Dear colleague,

A pad fragment can make an aluminium film yield although the fragment is the softer body. The problem below gives a hardness ratio that is sufficient for this.

## Problem

A hard pad fragment is pressed without friction on a flat aluminium film. It is fully plastic, so it exerts a uniform pressure $p=H_a$ on a disc of radius $a$. The film is modelled as an isotropic elastic half-space up to yield, with hardness $H_f=3Y$, where $Y$ is its uniaxial yield stress. It obeys the Tresca criterion.

| Quantity | Value | Source |
|---|---|---|
| $H_a$ | 200 MPa | assumed |
| $H_f$ | 300 MPa | assumed |
| $C_{11}$ of Al | 106.75 GPa | compiled, Blaschke |
| $C_{12}$ of Al | 60.41 GPa | compiled, Blaschke |
| $C_{44}$ of Al | 28.34 GPa | compiled, Blaschke |

Find a ratio $H_a/H_f$ above which the film must yield. Does it yield here?

## Solution

Tension is positive and $z$ points into the film. I examine the rim of the disc.

**1. Surface tension at the rim.** In Boussinesq's solution a normal point load $P$ draws surface points at distance $r$ towards itself by $(1+\nu)(1-2\nu)P/(2\pi Er)$, with $E$ Young's modulus. This $1/r$ field obeys Gauss's theorem in the plane, so outside the disc

$$u_r=-\frac{(1+\nu)(1-2\nu)\,p\,a^2}{2Er}.$$

With $\sigma_z=0$ there, Hooke's law gives $\sigma_r=(1-2\nu)pa^2/(2r^2)$. At the rim this is $tp$, with $t=(1-2\nu)/2$.

**2. Stress just below the rim.** Very close to the rim the edge looks straight. Let $\phi$ be the angle from the outward free surface down into the film. Integrating Flamant's line loads over the loaded side gives

$$\sigma_r-\sigma_z=-\frac{p}{\pi}\sin2\phi,\qquad \tau_{rz}=-\frac{p}{\pi}\sin^2\phi .$$

This field leaves the free surface unstressed. In the limit of zero distance from the rim, the disc's finite size adds a uniform stress without surface traction, whose radial part is therefore $tp$.

**3. Largest in-plane shear.** Mohr's circle gives

$$\frac{\tau^2}{p^2}=\frac{t^2}{4}+\frac{1-\cos2\phi-\pi t\sin2\phi}{2\pi^2}.$$

The maximum over $\phi$ is

$$\frac{\tau_m}{p}=\frac{1+\sqrt{1+\pi^2t^2}}{2\pi}.$$

**4. Yield.** Tresca's limit is $\tau=Y/2=H_f/6$. An elastic state that exceeds it at any point is inadmissible. With $p=H_a$, yield must therefore have started once

$$\frac{H_a}{H_f}>h=\frac{\pi}{3\left(1+\sqrt{1+\pi^2t^2}\right)}.$$

Since one location suffices for yield, $h$ is an upper bound on the onset ratio. For an assumed $\nu=$ 0.3, $h=$ 0.480.

**5. Aluminium.** Voigt averages give the isotropic moduli:

- bulk modulus $K=(C_{11}+2C_{12})/3=$ 75.9 GPa
- shear modulus $G=(C_{11}-C_{12}+3C_{44})/5=$ 26.3 GPa

With Lamé's constant $\lambda=K-2G/3$, Poisson's ratio is $\nu=\lambda/[2(\lambda+G)]=$ 0.345, and $h=$ 0.496.

The fragment has $H_a/H_f=$ 0.667, which exceeds $h$. In stresses, the elastic solution would require $\tau_m=$ 67.2 MPa, above the limit $H_f/6=$ 50 MPa. **The model film yields, although the fragment is softer.**

The square root is at least 1, so $h\le\pi/6<1$ for every $\nu$ from 0 to 1/2. Under these premises a softer fragment can start plastic damage in a harder film at any such Poisson ratio.

Step 4 is illustrated by plotting the sufficient ratio $h$ against Poisson's ratio $\nu$, with the horizontal line at this fragment's fixed $H_a/H_f=$ 0.667 and the vertical line at aluminium's $\nu=$ 0.345. The bound rises with $\nu$ but stays below the fragment's ratio over the whole range, so the verdict of yield does not hinge on the exact value of $\nu$.

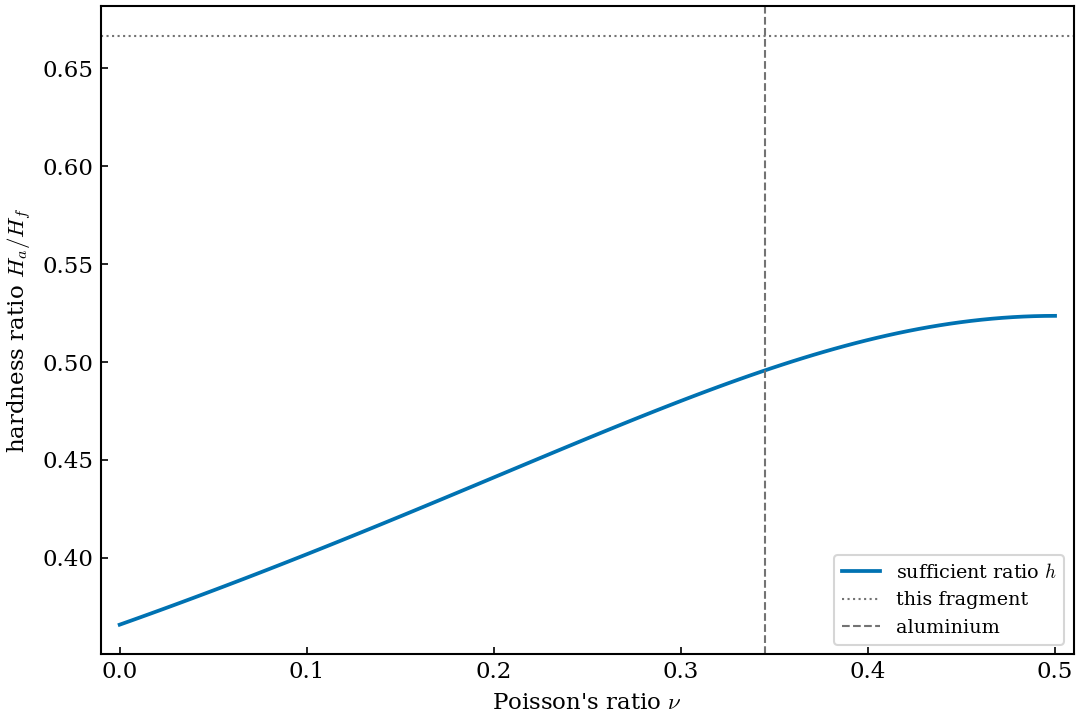

